Light-induced gauge potentials and Raman spin-orbit coupling

1. Premises and conventions

An atom of mass m moves in a light field that couples a finite number of its internal states. Its state is a column Ψ(x) with one component for each internal state. In the frame rotating with the light its Hamiltonian is

H = p²/2m + U(x),  p = −iħ d/dx.  (1)

U is a Hermitian matrix, taken as smooth in x and independent of time. The model contains no spontaneous emission and no interactions between atoms. A prime means d/dx, and ⟨ | ⟩ is the inner product of internal states at a fixed position.

The eigenvectors of U are the dressed states. Let χ(x) be a normalised, smooth, nondegenerate one with eigenvalue ε(x). Adiabatic following means restricting the state to Ψ = ψ(x)χ(x), where ψ is a scalar wave function.

For the Raman problem keep two internal states, ↑ and ↓. Two plane waves, both assigned the wavelength λ, cross at an angle β. Their wave vectors differ by 2k_L along x, with k_L = (2π/λ) sin(β/2). With matrix rows separated by a semicolon, the model is

U = (ħ/2) [ δ, Ω exp(2ik_L x) ; Ω exp(−2ik_L x), −δ ].  (2)

Here Ω > 0 is the two-photon Rabi frequency, and δ is the two-photon detuning with light shifts included. Both are uniform unless stated otherwise. A transition from ↓ to ↑ adds the momentum 2ħk_L.

Fourier transformation of each component writes any Ψ as a superposition of states

Ψ_q = exp(iqx) ( c↑ exp(ik_L x), c↓ exp(−ik_L x) ).  (3)

H maps a state of this form to another with the same q. On the constants (c↑, c↓) it acts as

H_q = ħ²(q + k_L σ_z)²/2m + (ħδ/2)σ_z + (ħΩ/2)σ_x,

where σ_x and σ_z are Pauli matrices. The cross term ħ²k_L qσ_z/m is the spin-orbit coupling, ħq is the quasimomentum, and the two eigenvalues as functions of q are the bands. Define

E_L = ħ²k_L²/2m,  u = q/k_L,  s = ħΩ/4E_L,  ρ = √(u² + s²).

Each route below answers two questions: which Hamiltonian governs ψ under adiabatic following, and where the lower band has its minima at δ = 0. At each "Predict", write down an answer before reading on.

2. First route: change of basis and diagonalisation

Step 1. Momentum in the dressed basis

Take a smooth orthonormal basis of dressed states χ_n(x) with eigenvalues ε_n, where χ_0 = χ. Expand Ψ = Σ_n ψ_n χ_n.

Predict: does p act on the coefficients ψ_n as a plain derivative?

It does not, because the basis depends on x. The product rule gives

⟨χ_j|pΨ⟩ = pψ_j − Σ_n M_jn ψ_n,  M_jn = iħ⟨χ_j|χ_n′⟩.

Differentiating the constant ⟨χ_j|χ_n⟩ gives ⟨χ_j′|χ_n⟩ = −⟨χ_j|χ_n′⟩, so M is Hermitian and its diagonal elements are real. On the column of coefficients, p has become p − M. Applying it twice gives

H = (p − M)²/2m + diag(ε_n).  (4)

No term has been dropped in passing from (1) to (4).

Step 2. Projection on one dressed state

Adiabatic following sets ψ_n = 0 for n ≠ 0 and keeps the equation for ψ_0 = ψ. We therefore need the 00 element of (4).

Predict: is the 00 element of (p − M)² equal to (p − M_00)²?

The square of a matrix also contains paths from state 0 to another state and back:

[(p − M)²]_00 = (p − M_00)² + Σ_(n≠0) |M_n0|².

Completeness of the basis removes the other dressed states from the sum:

Σ_(n≠0) |M_n0|² = ħ² Σ_(n≠0) |⟨χ_n|χ′⟩|² = ħ²(⟨χ′|χ′⟩ − |⟨χ|χ′⟩|²).

In three dimensions the kinetic energy is a sum over Cartesian directions, and the same steps apply to each. The result is

H_ad = (p − A)²/2m + ε + W,  (5)

A = iħ⟨χ|∇χ⟩,  W = (ħ²/2m)(⟨∇χ|∇χ⟩ − |⟨χ|∇χ⟩|²).  (6)

A enters as the vector potential of a particle of unit charge. The scalar potential W is a sum of squared moduli, so W ≥ 0.

Predict: what happens if χ is multiplied by exp(iΛ), with Λ a real function of position?

The gradient of χ gains a part parallel to χ. This changes A to A − ħ∇Λ. It leaves W unchanged, since W measures the part of ∇χ orthogonal to χ. The choice of phase is thus a choice of gauge.

Step 3. The Raman dressed states

Put Ω_R = √(Ω² + δ²), cos θ = δ/Ω_R and sin θ = Ω/Ω_R. Multiplication by (2) confirms that

χ = ( sin(θ/2) exp(ik_L x), −cos(θ/2) exp(−ik_L x) ),
η = ( cos(θ/2) exp(ik_L x), sin(θ/2) exp(−ik_L x) )

have eigenvalues −ħΩ_R/2 and +ħΩ_R/2. Differentiation gives ⟨χ|χ′⟩ = −ik_L cos θ, ⟨η|χ′⟩ = ik_L sin θ and ⟨η|η′⟩ = ik_L cos θ. In the order (χ, η),

M = ħk_L [ cos θ, −sin θ ; −sin θ, −cos θ ].

The lower dressed state therefore has

A = ħk_L cos θ,  W = E_L sin²θ.  (7)

Predict: can (5) with these potentials give a band with two minima?

It cannot. With A and W constant, a plane wave ψ = exp(iqx) has an energy that is a single parabola in q. At δ = 0 we have θ = π/2, A = 0, W = E_L and ε = −2sE_L, so

E_ad = E_L(u² + 1 − 2s).  (8)

A double minimum has to come from the off-diagonal elements that the projection removed.

Step 4. Keeping both dressed states

M is constant and M² is ħ²k_L² times the unit matrix. For coefficients proportional to exp(iqx), which give states of the form (3), equation (4) at δ = 0 becomes

H = E_L [ u² + 1 − 2s, 2u ; 2u, u² + 1 + 2s ].

Its characteristic equation is (E/E_L − u² − 1)² = 4(u² + s²). The bands are

E_± = E_L(u² + 1 ± 2ρ).  (9)

Predict: for which s does the lower band have a stationary point away from u = 0?

Its slope is

dE_−/du = 2E_L u(1 − 1/ρ).

This vanishes at u = 0 and at ρ = 1. Since ρ > s for u ≠ 0, the second condition has a solution away from the origin if and only if s < 1. In that case the slope for u > 0 is negative while ρ < 1 and positive once ρ > 1. The band is even in u, so the origin is a local maximum and there are two minima, at q = ±q₀:

q₀ = k_L √(1 − (ħΩ/4E_L)²),  E_min = −s²E_L,  for ħΩ < 4E_L.  (10)

For s ≥ 1 the slope has the sign of u. There is then a single minimum, at q₀ = 0, with E_min = (1 − 2s)E_L. The two minima merge at ħΩ = 4E_L.

3. Second route: overlaps and energy minimisation

This route starts again from (1) to (3). It uses no basis of dressed states and solves no characteristic equation.

Step 1. Kinetic energy as a difference between neighbours

Write Ψ = ψχ, where χ is for now any smooth normalised internal state, whether or not it is an eigenvector of U. Let the subscripts + and − denote values at x + a/2 and x − a/2. For a smooth state that decays at infinity, the kinetic energy is the integral over x of the limit, as a → 0, of

(ħ²/2ma²) ‖Ψ₊ − Ψ₋‖².

Expanding the squared norm gives

‖Ψ₊ − Ψ₋‖² = |ψ₊|² + |ψ₋|² − 2 Re(ψ₋* ψ₊ S),  S = ⟨χ₋|χ₊⟩.

The internal state enters through the single complex number S. Write it as S = r exp(−iγ), with r and γ real.

Predict: which of r and γ will produce a vector potential, and which a scalar potential?

Adding and subtracting the value at r = 1 separates the two effects:

‖Ψ₊ − Ψ₋‖² = |ψ₊ exp(−iγ) − ψ₋|² + 2(1 − r) Re(ψ₋* ψ₊ exp(−iγ)).  (11)

The phase γ shifts the phase difference of ψ between neighbouring points, as a vector potential does. The loss of overlap 1 − r costs energy in proportion to the density, as a scalar potential does.

Step 2. The limit of small separation

Insert χ± = χ ± (a/2)χ′ + (a²/8)χ″ + O(a³). Differentiating ⟨χ|χ⟩ = 1 once shows that ⟨χ|χ′⟩ = −ib with b real. Differentiating it twice gives ⟨χ|χ″⟩ + ⟨χ″|χ⟩ = −2⟨χ′|χ′⟩. Hence

S = 1 − iab − (a²/2)⟨χ′|χ′⟩ + O(a³).

Predict: is 1 − r equal to (a²/2)⟨χ′|χ′⟩ at this order?

The imaginary part of S also contributes to the modulus, because r² = 1 − a²⟨χ′|χ′⟩ + a²b² + O(a³). Thus

γ = ab + O(a³),  1 − r = (a²/2)(⟨χ′|χ′⟩ − b²) + O(a³).

Divided by a², expression (11) tends to

|ψ′ − ibψ|² + (⟨χ′|χ′⟩ − b²)|ψ|².

Now define

A = lim ħγ/a = iħ⟨χ|χ′⟩,
W = lim ħ²(1 − r)/ma² = (ħ²/2m)(⟨χ′|χ′⟩ − |⟨χ|χ′⟩|²).  (12)

Since (p − A)ψ = −iħ(ψ′ − ibψ), the total energy is

E = ∫ { |(p − A)ψ|²/2m + (W + ⟨χ|U|χ⟩)|ψ|² } dx.  (13)

For adiabatic following, fix χ to be the dressed state, so that ⟨χ|U|χ⟩ = ε. One integration by parts turns (13) into ∫ ψ* H_ad ψ dx, with H_ad = (p − A)²/2m + ε + W. Adding the three Cartesian directions gives (5) and (6) again.

Step 3. Letting the internal state adjust

Equation (13) holds for any normalised χ, so χ can serve as a variational quantity. Up to an overall constant, every state (3) is ψ = exp(iqx) times

χ = ( sin(α/2) exp(ik_L x), −cos(α/2) exp(iφ) exp(−ik_L x) ),

with 0 ≤ α ≤ π and a relative phase φ. For these states the integrand of (13) is uniform and equals the energy per atom. The overlap of neighbours is

S = cos(k_L a) − i cos α sin(k_L a).

It follows that γ = k_L a cos α + O(a³) and r² = 1 − sin²α sin²(k_L a). The limits (12) give A = ħk_L cos α and W = E_L sin²α. From (2),

⟨χ|U|χ⟩ = −(ħ/2)(δ cos α + Ω sin α cos φ).

Because sin α ≥ 0, the choice φ = 0 minimises the energy at every α. At δ = 0 there remains

E/E_L = (u − cos α)² + sin²α − 2s sin α.

Predict: the light coupling favours sin α = 1, while W favours sin α = 0. Where is the compromise?

Completing the square gives

E/E_L = (u − cos α)² + (sin α − s)² − s².  (14)

For s < 1 both squares can vanish. This requires sin α = s and u = cos α = ±√(1 − s²), and the energy is then −s²E_L. These are the minima (10). Each lies at ħq = A, with A evaluated in the optimal internal state. Their spin polarisations ⟨σ_z⟩ = −cos α = ∓√(1 − s²) are opposite.

For s ≥ 1 the second square is smallest at sin α = 1, and the first then vanishes at u = 0. There is one minimum, with energy (1 − 2s)E_L. The merging at ħΩ = 4E_L occurs because sin α cannot exceed 1.

Step 4. The whole lower band

Predict: what do the two squares in (14) measure in a plane?

They add up to the squared distance between the point (u, s) and the point (cos α, sin α) on the upper unit semicircle. The nearest point of the semicircle lies on the ray from the origin through (u, s). It has cos α = u/ρ and sin α = s/ρ, and its distance is |ρ − 1|. The trial states include every state of quasimomentum ħq, so the variational principle gives the lower eigenvalue itself:

E_−/E_L = (ρ − 1)² − s² = u² + 1 − 2ρ.

This agrees with (9).

4. Consequences

Effective mass. Define m* at a minimum by ħ²/m* = d²E_−/dq². Differentiating (9) twice gives m/m* = 1 − s²/ρ³, so

m/m* = 1 − s² for s < 1,  m/m* = 1 − 1/s for s > 1.  (15)

Predict: what is the shape of the band at the merging point?

Both expressions vanish at s = 1. Expanding (9) there gives E_−/E_L = −1 + u⁴/4 + O(u⁶), so the minimum is quartic.

Error of adiabatic following. At δ = 0, subtracting (9) from (8) gives

E_ad − E_− = 2E_L u²/(ρ + s).  (16)

This lies between 0 and E_L u²/s. As a fraction of the kinetic energy E_L u² the error is at most 1/s, and it approaches that value as u → 0. The weight of the upper dressed state η in the lower band is

[sin(α/2) − cos(α/2)]²/2 = (1 − s/ρ)/2.

Small admixture therefore requires |u| ≪ s, while a small relative error in the curvature at u = 0 requires s ≫ 1.

A synthetic magnetic field. Let the detuning vary across the beams as δ = Gy, with G constant, and assume adiabatic following.

Predict: can A still be removed by a choice of gauge?

The angle θ now depends on y. For the dressed state χ of the first route, ⟨χ|∂χ/∂y⟩ = 0 and ⟨∂χ/∂y|∂χ/∂y⟩ = (dθ/dy)²/4. Thus A_y = 0, A_x = ħk_L δ/Ω_R, and W gains the term ħ²(dθ/dy)²/8m. The curl of A has the component

B_z = −∂A_x/∂y = −ħk_L GΩ²/Ω_R³.

A gauge change adds a gradient to A and leaves its curl unchanged. For G ≠ 0, A cannot be removed.

5. A model with the mass of dysprosium

Take a mass of 164 amu for a dysprosium atom and Raman beams of wavelength 741 nm. Assume that the beams cross at a right angle, that δ = 0, and that two internal states are coupled as in (2) with all others left out. The numbers below belong to this two-state model.

The geometry gives k_L = 6.00 × 10⁶ m⁻¹ and E_L/h = 1.11 kHz. The minima merge at Ω/2π = 4E_L/h = 4.43 kHz.

Predict: among the assumed couplings Ω/2π = 2, 4, 8 and 50 kHz, which give two minima? For which is the error (16) below a tenth of the kinetic energy at every q ≠ 0?

Equations (9), (10) and (15) give:

At 2 kHz: s = 0.451, q₀/k_L = 0.892, E_min/h = −0.226 kHz, m*/m = 1.26.
At 4 kHz: s = 0.903, q₀/k_L = 0.430, E_min/h = −0.903 kHz, m*/m = 5.40.
At 8 kHz: s = 1.81, q₀ = 0, E_min/h = −2.89 kHz, m*/m = 2.24.
At 50 kHz: s = 11.3, q₀ = 0, E_min/h = −23.9 kHz, m*/m = 1.10.

The first two couplings give two minima. The last, with 1/s = 0.0886, meets the error bound of a tenth, and the other three do not.

The two minima of the lower band move together and give way to a single one as the coupling grows, whereas adiabatic following always gives a parabola that touches the band at q = 0 and lies above it elsewhere. The figure shows the band E_− of (9) against q/k_L, in units of E_L and at δ = 0, for Ω/2π = 2, 4 and 8 kHz, with the parabola E_ad of (8) for the weakest and the strongest of these. At 4 kHz, just below the merging point at 4.43 kHz, the two minima are so shallow that the bottom of the band is almost flat.

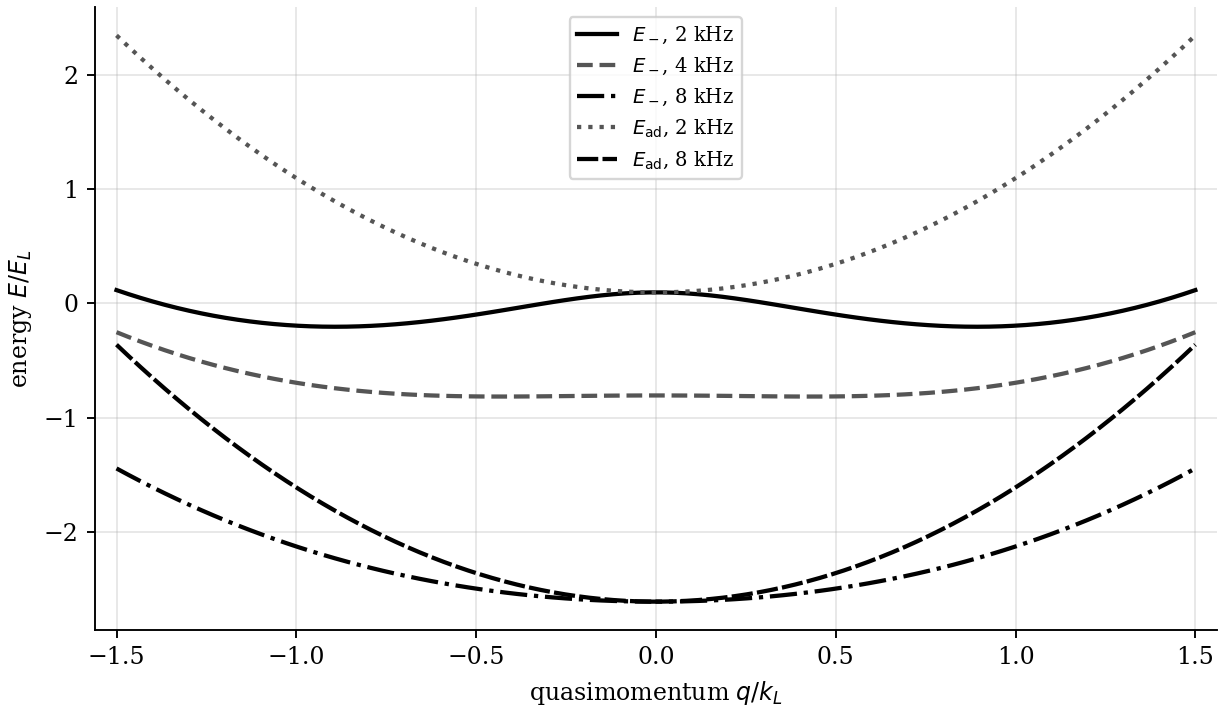

6. What each route assumes

Both routes assume the Hamiltonian (1), with a smooth, Hermitian, time-independent U. For the minima (10), both also assume the two-state coupling (2), uniform Ω, zero detuning and no further potential.

The first route assumes a smooth, complete basis of dressed states. To reach (5) it discards the elements of (4) that connect χ to the other dressed states. To reach (10) it keeps those elements and uses the constancy of M, which reduces the problem to a 2 × 2 matrix at each q. In this route W arises from the coupling to the other dressed states, and the double minimum arises from their admixture.

The second route assumes one smooth normalised field χ(x), and boundary terms that vanish in the integration by parts. Equation (13) needs no adiabatic premise. That premise enters when χ is fixed to be a dressed state. Fixing χ restricts the trial states, so the lowest energy of H_ad is an upper bound on the lowest energy of H, in agreement with the sign of (16). To reach (10) this route frees χ and uses the conservation of q together with the variational principle.

The Hamiltonian (5) thus rests on adiabatic following in both routes. The band (9) and its minima do not, and they hold for every Ω > 0 within the two-state model.